# Minimum number of merged cuts on consecutive tracks

## Model and statement

Consider $n$ parallel straight tracks, numbered $1,\dots,n$ in the order in which they lie side by side. A coordinate $x$ runs along the tracks and has the same origin on all of them. A cut is a rectangular opening, of drawn width $W$ along $x$, that removes the track material beneath it. Its position is the coordinate $x$ of its centre, and its two ends are taken to fall in the spaces between tracks.

Track $i$ has to be severed inside a zone $p_i\le x\le q_i$, and the material outside that zone has to survive. Overlay and width errors together are taken to displace each of the two cut edges that cross the track by at most $e$ in either direction, with $W>2e$ so that the opening cannot close. The printed cut stays inside the zone for all such errors if and only if $x-W/2-e\ge p_i$ and $x+W/2+e\le q_i$. Its centre is therefore confined to the allowed interval

$$
I_i=[a_i,b_i],\qquad a_i=p_i+\frac W2+e,\qquad b_i=q_i-\frac W2-e. \tag{1}
$$

The problem rests on four premises.

1. Each track receives one cut, with its centre in $I_i$. Each $I_i$ is closed and not empty, so $a_i\le b_i$.
2. A merged cut is straight and perpendicular to the tracks. It has one centre position and severs every track from its first to its last.
3. No further rule applies. The length of a cut is free, and the position of one cut does not restrict that of another.
4. The cost is the number of cuts. A cut on a single track counts as one, as does a cut across many.

By premise 2, a cut serves a set of consecutive tracks $i,i+1,\dots,j$, called a *run* and written $\langle i,j\rangle$. A run is *feasible* if some position lies in the allowed intervals of all its tracks. A *layout* is a division of the $n$ tracks into feasible runs, and $N_{\min}$ is the least number of runs in a layout. Premise 1 makes every single track feasible, so a layout exists and $1\le N_{\min}\le n$.

The result has two parts. First, the run $\langle i,j\rangle$ can share one straight cut if and only if

$$
\max_{i\le k\le j}a_k\;\le\;\min_{i\le k\le j}b_k . \tag{2}
$$

Second, the following *greedy sweep* produces a layout with $N_{\min}$ cuts. Open a run at track 1 and add tracks in order as long as (2) holds. At the first track that would violate (2), close the run and open a new one with that track. Continue until track $n$ has been placed.

## First derivation: induction on the reach of a cut

This route starts from the sweep and compares it, cut by cut, with an arbitrary layout.

### The common window

A position $x$ serves the run $\langle i,j\rangle$ when $a_k\le x\le b_k$ for every $k$ from $i$ to $j$. Define

$$
A_{ij}=\max_{i\le k\le j}a_k,\qquad B_{ij}=\min_{i\le k\le j}b_k .
$$

The lower bounds on $x$ hold together if and only if $x\ge A_{ij}$, and the upper bounds hold together if and only if $x\le B_{ij}$. The positions that serve the run thus form the *window*

$$
\bigcap_{k=i}^{j}I_k=\{x: A_{ij}\le x\le B_{ij}\}. \tag{3}
$$

The window contains a point if and only if $A_{ij}\le B_{ij}$, which is (2). In the case of equality it is a single point, which is admissible because the intervals are closed.

A position that serves a run also serves any part of it. Hence **every run contained in a feasible run is feasible**. This property is called *heredity*.

### The reach function

Let the reach $f(i)$ be the largest $j\le n$ for which $\langle i,j\rangle$ is feasible. It exists, and $f(i)\ge i$, because a single track is feasible. By heredity, the feasible runs that start at $i$ are those that end at $i,i+1,\dots,f(i)$. A run that has become infeasible cannot become feasible again by growing, so the sweep, which stops at the first failure, carries a run opened at $i$ to $f(i)$.

The reach does not decrease when the starting track advances:

$$
i\le i'\quad\Longrightarrow\quad f(i)\le f(i'). \tag{4}
$$

There are two cases. If $i'\le f(i)$, the run $\langle i',f(i)\rangle$ lies within the feasible run $\langle i,f(i)\rangle$. It is feasible by heredity, and so $f(i')\ge f(i)$. If instead $i'>f(i)$, then $f(i')\ge i'>f(i)$.

### No layout overtakes the sweep

Let $g_k$ be the last track of the $k$th run of the sweep. Then

$$
g_0=0,\qquad g_k=f(g_{k-1}+1). \tag{5}
$$

Each step advances by at least one track, so the sequence arrives at $n$ after some number $N_g\le n$ of steps, and $g_k<n$ for $k<N_g$.

Take any layout with $M$ runs, whose last tracks are $t_1<t_2<\dots<t_M=n$, and put $t_0=0$. We show that

$$
t_k\le g_k\qquad\text{for }0\le k\le\min(M,N_g). \tag{6}
$$

For $k=0$ both sides vanish. Suppose that $t_{k-1}\le g_{k-1}$. The $k$th run of the layout, $\langle t_{k-1}+1,t_k\rangle$, is feasible, so it ends no later than the reach of its first track. Using (4) and then (5),

$$
t_k\le f(t_{k-1}+1)\le f(g_{k-1}+1)=g_k ,
$$

which completes the induction.

Now suppose that $M<N_g$. Setting $k=M$ in (6) gives $n=t_M\le g_M$, whereas $g_M<n$ because the sweep has not yet finished. This contradiction shows that every layout has $M\ge N_g$. The sweep is itself a layout, and therefore

$$
N_{\min}=N_g. \tag{7}
$$

To carry out the sweep it suffices to keep the two ends of the current window. Adding track $j+1$ changes them to $\max(A_{ij},a_{j+1})$ and $\min(B_{ij},b_{j+1})$. Each track after the first is tested once, so the minimum is found with $n-1$ tests of (2).

## Second derivation: conflicting pairs and a longest path

This route starts from the obstacles to merging. It expresses them as linear inequalities, finds the least solution of those inequalities, and identifies that solution with a layout at the end.

### Feasibility is decided by pairs

Two tracks $i<j$ are said to *conflict* if their allowed intervals are disjoint, that is, if $a_i>b_j$ or $a_j>b_i$. The tracks need not be neighbours. Let $\mathcal C$ be the set of conflicting pairs $(i,j)$.

A run that contains a conflicting pair is infeasible, since no position serves both members of the pair. Conversely, suppose that a run contains no conflicting pair. Then

$$
a_k\le b_l\qquad\text{for all }k,l\text{ in the run}, \tag{8}
$$

where the case $k=l$ is premise 1. Choose a track $k^*$ of the run whose lower end is largest, and put $x=a_{k^*}$. For every track $l$ of the run, $x\ge a_l$ by this choice and $x\le b_l$ by (8). The position $x$ therefore serves the whole run.

Thus **a run is feasible if and only if it contains no conflicting pair**. The inequalities (8) say that no lower end exceeds any upper end, which is the same as saying that the largest lower end does not exceed the smallest upper end. This is criterion (2).

### Layouts as solutions of inequalities

Number the cuts of a layout in order, and label track $j$ with the number $u_j$ of the cut that serves it. The labels obey

$$
u_1=1,\qquad u_{j+1}-u_j\in\{0,1\},\qquad u_j-u_i\ge1\quad\text{for }(i,j)\in\mathcal C. \tag{9}
$$

Conversely, any sequence that obeys (9) defines a layout. Tracks of equal label are consecutive and contain no conflicting pair, so they form a feasible run. The number of cuts is $u_n$, and the problem is to minimise $u_n$ subject to (9).

Relax the problem by allowing real labels and steps of any non-negative size:

$$
u_1=1,\qquad u_{j+1}-u_j\ge0,\qquad u_j-u_i\ge1\quad\text{for }(i,j)\in\mathcal C. \tag{10}
$$

Every solution of (9) solves (10), so a lower bound on $u_n$ derived from (10) holds for all layouts.

### The lower bound

Form a directed graph with the tracks as vertices. Draw an arc of weight 0 from each $j$ to $j+1$, and an arc of weight 1 from $i$ to $j$ for each $(i,j)\in\mathcal C$. The inequalities in (10) state that along each arc the label rises by at least the weight of the arc.

All arcs point towards higher track numbers, so there are finitely many paths, and the arcs of weight 0 connect track 1 to every other track. We can therefore define $\lambda_j$ as 1 plus the greatest total weight of a path from 1 to $j$, with $\lambda_1=1$. When the inequalities are added along such a path, the intermediate labels cancel and leave $u_j-u_1\ge\lambda_j-1$. Hence

$$
u_j\ge\lambda_j\qquad\text{for every }j. \tag{11}
$$

The arcs of weight 1 on a path form a *chain* of conflicting pairs $(i_1,j_1),(i_2,j_2),\dots$ with

$$
i_1<j_1\le i_2<j_2\le\cdots . \tag{12}
$$

Conversely, arcs of weight 0 complete any chain to a path from 1 to $n$. If $\nu$ is the largest number of pairs in a chain, with $\nu=0$ when $\mathcal C$ is empty, then $\lambda_n=1+\nu$. Successive pairs in a chain may share a track, but they span different gaps between tracks, and each pair forces a boundary between cuts in one of its own gaps.

### The bound is attained

A path to $j\ge2$ ends either with the arc of weight 0 from $j-1$ or with an arc of weight 1 from a conflicting track. Taking the best of these possibilities gives

$$
\lambda_j=\max\Big\{\lambda_{j-1},\ \max_{i:\,(i,j)\in\mathcal C}(\lambda_i+1)\Big\}, \tag{13}
$$

where the inner maximum is omitted if no earlier track conflicts with $j$.

Equation (13) shows that the integers $\lambda_j$ do not decrease and that $\lambda_j\ge\lambda_i+1$ for every conflicting pair. Since they do not decrease, $\lambda_i\le\lambda_{j-1}$ for all $i<j$, and no term on the right of (13) exceeds $\lambda_{j-1}+1$. Each step $\lambda_j-\lambda_{j-1}$ is therefore 0 or 1. The sequence $\lambda_j$ satisfies the unrelaxed conditions (9) and describes a layout. By (11) no layout has fewer cuts, so

$$
N_{\min}=1+\nu. \tag{14}
$$

It remains to identify this layout. By (13), the label rises at track $j$ if and only if $j$ conflicts with an earlier track $i$ for which $\lambda_i=\lambda_{j-1}$. The earlier tracks with that label form the run that is open when $j$ is reached. This run contains no conflicting pair, so a conflict with $j$ is equivalent to a violation of (2) on adding $j$. The optimal layout $\lambda_j$ thus opens a new run when the current run cannot be extended, and at no other track. It is the layout of the greedy sweep.

## What each route assumes

Both routes use the fixed order of the tracks, the feasibility of a single track, the independence of different cuts and the equal cost of all cuts.

**The first route requires heredity.** After (3), its argument makes no use of the numbers $a_i$ and $b_i$. The sweep therefore remains optimal if (2) is replaced by any hereditary test that single tracks pass. One such test is that arbitrary non-empty sets of allowed positions have a common point. Another is (2) together with a limit of $m$ tracks per cut, since part of a run is no longer than the run. Through (6), this route also shows that $g_k$ is the greatest number of tracks, counted from track 1, that $k$ cuts can serve.

**The second route requires that feasibility be decided by pairs.** It uses the intervals to establish that property, and afterwards works with the set $\mathcal C$ alone. A limit of $m$ tracks per cut fits this form: add to $\mathcal C$ all pairs with $j-i\ge m$. In return the route supplies a certificate. A layout with $N$ cuts, together with a chain of $N-1$ conflicting pairs, proves by (14) that $N$ is the minimum, however the layout was found.

The second requirement implies heredity, because part of a run without conflicts has no conflicts. If conflict is defined as the disjointness of two allowed sets, a run without conflicts can be infeasible when the sets are not intervals. In an arbitrary unit of length, let three tracks have the allowed sets $\{0,1\}$, $\{1,2\}$ and $\{0,2\}$. Every two of them share a point, so with this definition $\nu=0$ and (14) would give one cut. The three have no common point, and the minimum is two cuts, as the sweep of the first route finds.

**Both routes need premise 3, or a replacement that meets their requirement.** A minimum length of two tracks per cut destroys heredity. For the intervals $[0,1]$, $[0,1]$, $[0,3]$, $[2,3]$, the sweep takes $\langle1,3\rangle$ and leaves track 4 alone, in violation of that rule. The division into $\langle1,2\rangle$ and $\langle3,4\rangle$ obeys it.

A spacing rule destroys the independence of the cuts. Take the intervals $[0,2]$, $[2,4]$, $[3,4]$, and require the centres of cuts on neighbouring runs to differ by at least 3. The sweep merges the first two tracks at $x=2$, and no allowed position on the third is far enough away. Cutting track 1 at $x=0$ and the run $\langle2,3\rangle$ at $x=4$ satisfies the rule.

**Both routes minimise the count of premise 4.** In the last example without the spacing rule, both divisions have two cuts. The windows of the sweep have widths 0 and 1, while those of the other division have widths 2 and 1. The sweep therefore need not maximise the width of the narrowest window.

## Fin cuts in a static memory array

Let the tracks be the fins of a model memory array in which all zones have the same length $G=q_i-p_i$. If the zone on fin $i$ is centred at $c_i$, equation (1) gives intervals of identical width,

$$
I_i=\Big[c_i-\frac w2,\ c_i+\frac w2\Big],\qquad w=G-W-2e\ge0 .
$$

For any run, $B_{ij}-A_{ij}=w-(\max c_k-\min c_k)$, and criterion (2) becomes

$$
\max_{i\le k\le j}c_k-\min_{i\le k\le j}c_k\le w. \tag{15}
$$

### Identical intervals on all fins

If all $c_i$ are equal, (15) holds for every run. The first route gives $f(1)=n$ and the second gives $\nu=0$. One cut serves all the fins, and its window has the full width $w$.

Now limit each cut to $m$ fins. In the first route, $f(i)=\min(i+m-1,n)$, so $g_k=\min(km,n)$ and the sweep ends after $\lceil n/m\rceil$ steps. In the second, each conflicting pair spans at least $m$ of the $n-1$ gaps, so $\nu\le\lfloor(n-1)/m\rfloor$. The chain $(1,1+m),(1+m,1+2m),\dots$ attains this bound. The two routes give

$$
N_{\min}=\Big\lceil\frac nm\Big\rceil=1+\Big\lfloor\frac{n-1}{m}\Big\rfloor ,
$$

where $\lceil\cdot\rceil$ and $\lfloor\cdot\rfloor$ denote rounding up and down to an integer. For 32 fins and an assumed limit of 6 fins per cut, the minimum is 6 cuts.

### Identical intervals from cell to cell

Remove the length limit, and let the array consist of $n_c$ identical cells of eight fins, so that $n=8n_c$. Assume that the zone centres are staggered as $c_i=\delta\,\ell_i$, where $\delta>0$ is a fixed step and the levels $\ell_i$ repeat the sequence

$$
0,\ 1,\ 2,\ 3,\ 4,\ 3,\ 2,\ 1 .
$$

Two fins conflict when $\delta\,|\ell_i-\ell_j|>w$. Since the levels are integers, this is equivalent to $|\ell_i-\ell_j|>r$, with $r=\lfloor w/\delta\rfloor$. For each $r\ge1$, the sweep supplies a layout and a chain certifies it.

- For $r\ge4$ there is no conflict, and $N_{\min}=1$.
- For $r=3$ the sweep gives $\langle1,4\rangle,\langle5,8\rangle,\dots$, which are $2n_c$ runs. The pairs $(4k-3,4k+1)$ with $k=1,\dots,2n_c-1$ differ by four levels and form a chain of $2n_c-1$ conflicts.
- For $r=2$ the sweep gives $\langle1,3\rangle$, then $\langle4k,4k+3\rangle$ for $k=1,\dots,2n_c-1$, and finally fin $8n_c$ alone, which are $2n_c+1$ runs. The pairs $(4k-3,4k)$ with $k=1,\dots,2n_c$ differ by three levels and form a chain of $2n_c$ conflicts.
- For $r=1$ the sweep gives $\langle2k-1,2k\rangle$ for $k=1,\dots,4n_c$. The pairs $(2k-1,2k+1)$ with $k=1,\dots,4n_c-1$ differ by two levels and form a chain of $4n_c-1$ conflicts.

In each case the number of runs exceeds the number of pairs by one, as (14) requires.

Take 4 cells, that is, 32 fins, with an assumed zone length $G$ of 48 nm, an assumed cut width $W$ of 24 nm and an assumed step $\delta$ of 5 nm. For four assumed values of the edge error, the model gives the following counts.

| $e$ (nm) | $w$ (nm) | $r$ | Formula | $N_{\min}$ for 32 fins |
|---|---|---|---|---|
| 1 | 22 | 4 | $1$ | 1 |
| 3 | 18 | 3 | $2n_c$ | 8 |
| 6 | 12 | 2 | $2n_c+1$ | 9 |
| 8 | 8 | 1 | $4n_c$ | 16 |

A single cut suffices if and only if $w\ge4\delta$, that is,

$$
e\le\frac{G-W-4\delta}{2},
$$

which is 2.0 nm for these parameters.

How fast does the number of cuts grow once the edge error passes this limit? The plot shows $N_{\min}$ against $e$ for 32 fins, with $G$ = 48 nm, $W$ = 24 nm and $\delta$ = 5 nm held fixed and the four cases of the table marked. The count rises in unequal steps, one each time $w$ falls below a multiple of $\delta$: from one cut to 8 beyond 2.0 nm, to 9 beyond 4.5 nm and to 16 beyond 7.0 nm.

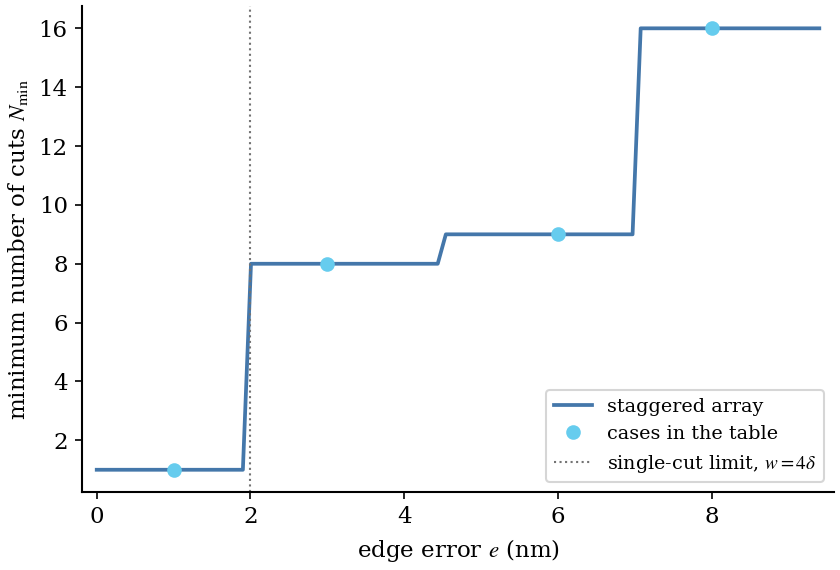

For an edge error of 6 nm, the runs that cover levels 0 to 2 have the window $[2\delta-w/2,\ w/2]$, from 4.0 nm to 6.0 nm. Those that cover levels 2 to 4 have the window $[4\delta-w/2,\ 2\delta+w/2]$, from 14.0 nm to 16.0 nm. Both have the width $w-2\delta$, or 2.0 nm. The last fin is at level 1 and can be cut anywhere in the first window. Two positions along $x$ therefore meet all the allowed intervals, yet 9 cuts are needed: by premise 2, joining two cuts at the same position would sever the fins between them, and at least one of those fins does not allow that position.